\section*{Density-gradient coefficient from one oscillator mode}

\textbf{Statement.} Electrons of isotropic mass $m$ in one spin-degenerate parabolic band have potential energy $U(x)$, smooth in $x$ and constant in the two lateral directions. Energies $U$ and $E_F$ share one zero, primes denote $d/dx$, and $\beta=1/kT$. With Boltzmann statistics and $N_c=2(mkT/2\pi\hbar^2)^{3/2}$, the density is, with the bracket taken through order $\hbar^2$,
\begin{equation}
n=N_c\,e^{\beta(E_F-U)}\left[1-\frac{\hbar^2\beta^2U''}{12m}+\frac{\hbar^2\beta^3(U')^2}{24m}\right].
\label{wk}
\end{equation}
To the same order, $n=N_c\,e^{\beta(E_F-U-Q)}$ with the quantum potential energy
\begin{equation}
Q=-\frac{\hbar^2}{6m}\frac{(\sqrt n)''}{\sqrt n}.
\label{dg}
\end{equation}

For the single mode $U=\tfrac12m\omega^2x^2$, with $\theta=\beta\hbar\omega$ and $v=\beta U$, the density is known in closed form:
\begin{equation}
n=N_c\,e^{\beta E_F}\sqrt{\frac{\theta}{\sinh\theta}}\,\exp\!\left(-\frac{2v}{\theta}\tanh\frac{\theta}{2}\right).
\label{ho}
\end{equation}
Its $\theta^2$ term reproduces both corrections in (\ref{wk}).

\textbf{Proof of the general statement.} Let $H=-(\hbar^2/2m)\,d^2/dx^2+U$ and write
\begin{equation}
e^{-\beta H}e^{ipx/\hbar}=e^{ipx/\hbar}\,e^{-\beta(p^2/2m+U)}\,g,\qquad g(\beta=0)=1.
\end{equation}
Differentiation with respect to $\beta$ gives, with $D=d/dx-\beta U'$,
\begin{equation}
\frac{\partial g}{\partial\beta}=\frac{i\hbar p}{m}Dg+\frac{\hbar^2}{2m}D^2g .
\end{equation}
Insert $g=1+\hbar g_1+\hbar^2g_2+\dots$ and integrate from $\beta=0$:
\begin{equation}
g_1=-\frac{ip\beta^2U'}{2m},
\end{equation}
\begin{equation}
g_2=\frac{p^2}{2m^2}\left(\frac{\beta^3U''}{3}-\frac{\beta^4U'^2}{4}\right)+\frac{1}{2m}\left(-\frac{\beta^2U''}{2}+\frac{\beta^3U'^2}{3}\right).
\end{equation}
The density follows by multiplying by $e^{-ipx/\hbar}$ and integrating over $dp/2\pi\hbar$. The Gaussian weight removes $g_1$, which is odd in $p$, and replaces $p^2$ by $m/\beta$. The remaining terms are the bracket in (\ref{wk}); spin, lateral motion and the Gaussian integral supply $N_c$.

Taking the logarithm of the bracket gives
\begin{equation}
Q=\frac{\hbar^2}{12m}\left(\beta U''-\tfrac12\beta^2U'^2\right).
\end{equation}
At leading order $\sqrt n\propto e^{-\beta U/2}$, so $(\sqrt n)''/\sqrt n=-\beta U''/2+\beta^2U'^2/4$. This proves (\ref{dg}); corrections to $n$ on its right side change $Q$ at order $\hbar^4$.

\textbf{Proof for the mode.} Let $\varphi_j$ be the normalised oscillator states. Mehler's formula gives
\begin{equation}
\sum_{j=0}^{\infty}e^{-\theta(j+1/2)}|\varphi_j(x)|^2=\sqrt{\frac{m\omega}{2\pi\hbar\sinh\theta}}\;e^{-(m\omega x^2/\hbar)\tanh(\theta/2)} .
\end{equation}
Multiplication by $e^{\beta E_F}$, the spin factor 2 and the lateral factor $mkT/2\pi\hbar^2$ yields (\ref{ho}), because $m\omega x^2/\hbar=2v/\theta$. Division by the classical density $n_{\rm cl}=N_ce^{\beta(E_F-U)}$ and expansion give
\begin{equation}
\frac{n}{n_{\rm cl}}=1-\frac{\theta^2}{12}(1-v)+\frac{\theta^4}{1440}(9-22v+5v^2)+\dots
\label{ser}
\end{equation}
Since $U''=m\omega^2$ and $U'^2=2m\omega^2U$, the general bracket is also $1-\theta^2(1-v)/12$. Correspondingly, $Q=kT\,\theta^2(1-v)/12$ at leading order. It changes sign at $U=kT$.

\textbf{Numbers for a silicon film.} Take a depleted film of thickness 30 nm at 300 K, with its centre at $x=0$ and an assumed uniform density $N_D$ = 2 × 10¹⁷ cm$^{-3}$ of ionised donors. Poisson's equation with symmetric boundary conditions and without the electron charge gives $U=q^2N_Dx^2/2\varepsilon$, hence $\omega^2=q^2N_D/\varepsilon m$. The relative permittivity is 11.7 (compiled value, Ioffe Institute). The mass is assumed to be 0.3 free-electron masses, and $E_F$ is assumed to lie 0.25 eV below $U(0)$. The parabola is continued beyond the faces, so the model contains no walls.

The mode has $\hbar\omega$ = 8.86 meV and $\theta$ = 0.343. The largest electron density, at the centre, is 2.58 × 10¹⁴ cm$^{-3}$, below $N_D/100$. The table compares (\ref{ho}) with the general statement; $\Lambda=-kT\ln(n/n_{\rm cl})$ is the closed-form energy shift and $Q$ its leading-order value.

\begin{center}
\begin{tabular}{cccccc}
$x$ (nm) & $v$ & $n/n_{\rm cl}$ & bracket & $\Lambda$ (meV) & $Q$ (meV)\\
\hline
0 & 0 & 0.990289 & 0.990204 & 0.2523 & 0.2533\\
7.50 & 0.337 & 0.993521 & 0.993500 & 0.1680 & 0.1680\\
15 & 1.35 & 1.003280 & 1.003390 & -0.0847 & -0.0876
\end{tabular}
\end{center}

The correction lowers the density at the centre and raises it at the face positions. Its leading term vanishes at $|x|$ = 12.9 nm, inside the film. At the centre the closed form exceeds the bracket by 8.56 × 10⁻⁵; the $\theta^4$ term in (\ref{ser}) gives 8.64 × 10⁻⁵.

The closed form of $n/n_{\rm cl}$ at the centre, $v=0$, is compared with the bracket and with the series (\ref{ser}) through $\theta^4$, all plotted against $\theta$. At the film's $\theta$ = 0.343 the three curves are nearly indistinguishable. Towards larger $\theta$ the bracket falls below the closed form and the $\theta^4$ series rises above it: at $\theta=2$ the closed form is 0.743, the bracket 0.667 and the longer series 0.767.

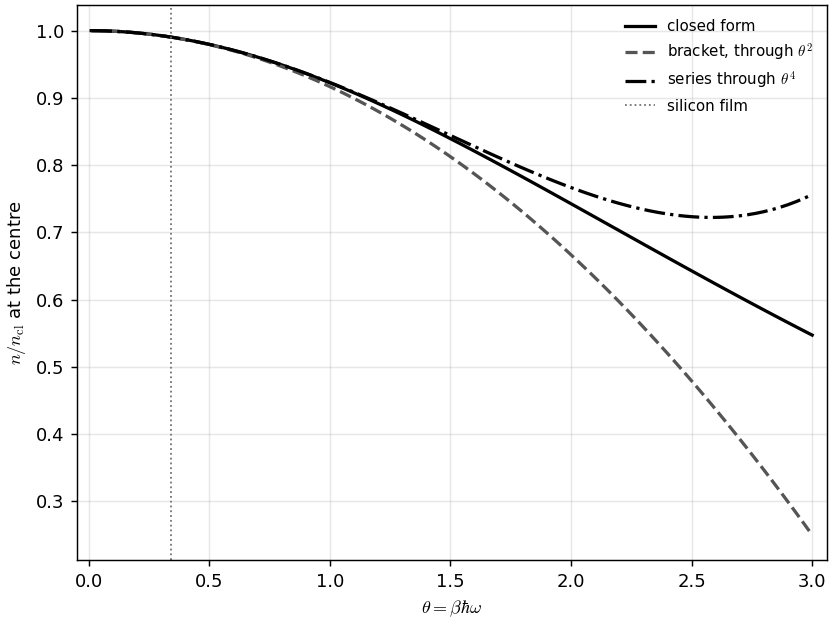

